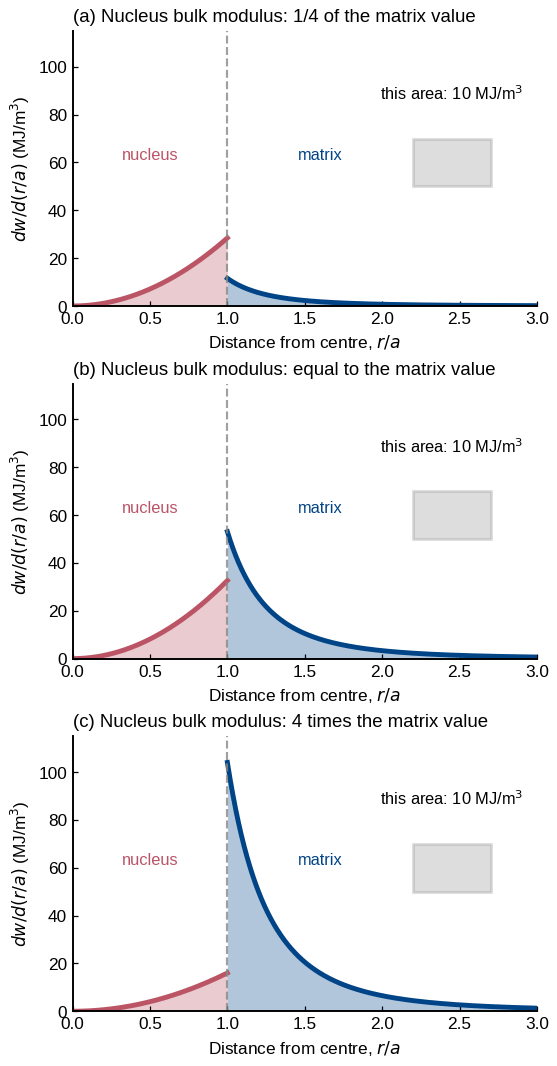

Yes, you can get the pressure inside the nucleus from this, even though no stress is plotted. You need two heights from a panel and one bit of spring physics.

**What the areas mean.** The model is a spherical grain of monoclinic hafnia growing in the tetragonal phase. Cut free, it would be 1% larger in every direction, so about 3% larger in volume. The matrix holds it back, and both are treated as isotropic, linearly elastic solids. Each shaded area is the elastic energy stored in that region, divided by the volume of the nucleus.

**Getting the areas without counting squares.** Look at the dashed line, where both curves end.

- The red curve grows as $(r/a)^2$: the nucleus is squeezed uniformly, and the shells get bigger. Its area is one third of its height at the line.
- The blue curve falls as $(r/a)^{-4}$. Its area, including the tail beyond the right edge, is also one third of its height at the line.

So add the two heights and divide by 3. In panel (b) I read about 33 and 53, which gives

$$w \approx \frac{33+53}{3} \approx 29\ \text{MJ/m}^3 .$$

The grey rectangle is a good check: the red area should be worth roughly one of them.

**From energy to pressure.** Think of two springs pressed against each other. The nucleus is compressed, the hole in the matrix is stretched open, and both feel the same pressure $p$ at the interface. Together, the two volume changes must make up the 3% mismatch. Each spring stores ½ × pressure × its own volume change, so the total per nucleus volume is

$$w=\tfrac12\,p\times 0.03 \quad\Rightarrow\quad p=\frac{2w}{0.03}\approx 1.9\ \text{GPa}.$$

If you misread one height by 2 units, $p$ moves by only about 0.04 GPa, so reading by eye is good enough.

**A second number for free.** Since $p$ is the same for both springs, the energies divide in the same ratio as the volume changes. The blue share of the total is therefore the fraction of its free expansion that the nucleus actually achieves:

$$\frac{53}{33+53}\approx 0.62 .$$

The nucleus in (b) ends up about 0.62% larger in each direction, instead of 1%.

**Now do panel (c) yourself.** Read the two heights at the dashed line and run the same steps. You should land near 2.7 GPa, with the nucleus getting well over four fifths of its free expansion.

Then compare the red areas in (b) and (c). The stiffer nucleus is under *more* pressure, yet it stores only about half as much energy. Its energy is ½ × pressure × compression, and the compression has dropped much more than the pressure has risen. Most of the mismatch has been pushed out into the matrix, which is where the tall blue peak comes from. So if you have to decide which nucleus is squeezed hardest, rank the panels by the *sum* of the heights, not by the red part.

Panel (a) makes a good last test: your pressure should come out a little under 1 GPa.

One caution before you use these numbers for a real film: the stiffnesses are rough or chosen for comparison, and the model includes only the swelling. Real monoclinic hafnia is also sheared relative to its parent, and for a sphere that keeps all of that shear, the extra energy would be far larger than anything shaded here.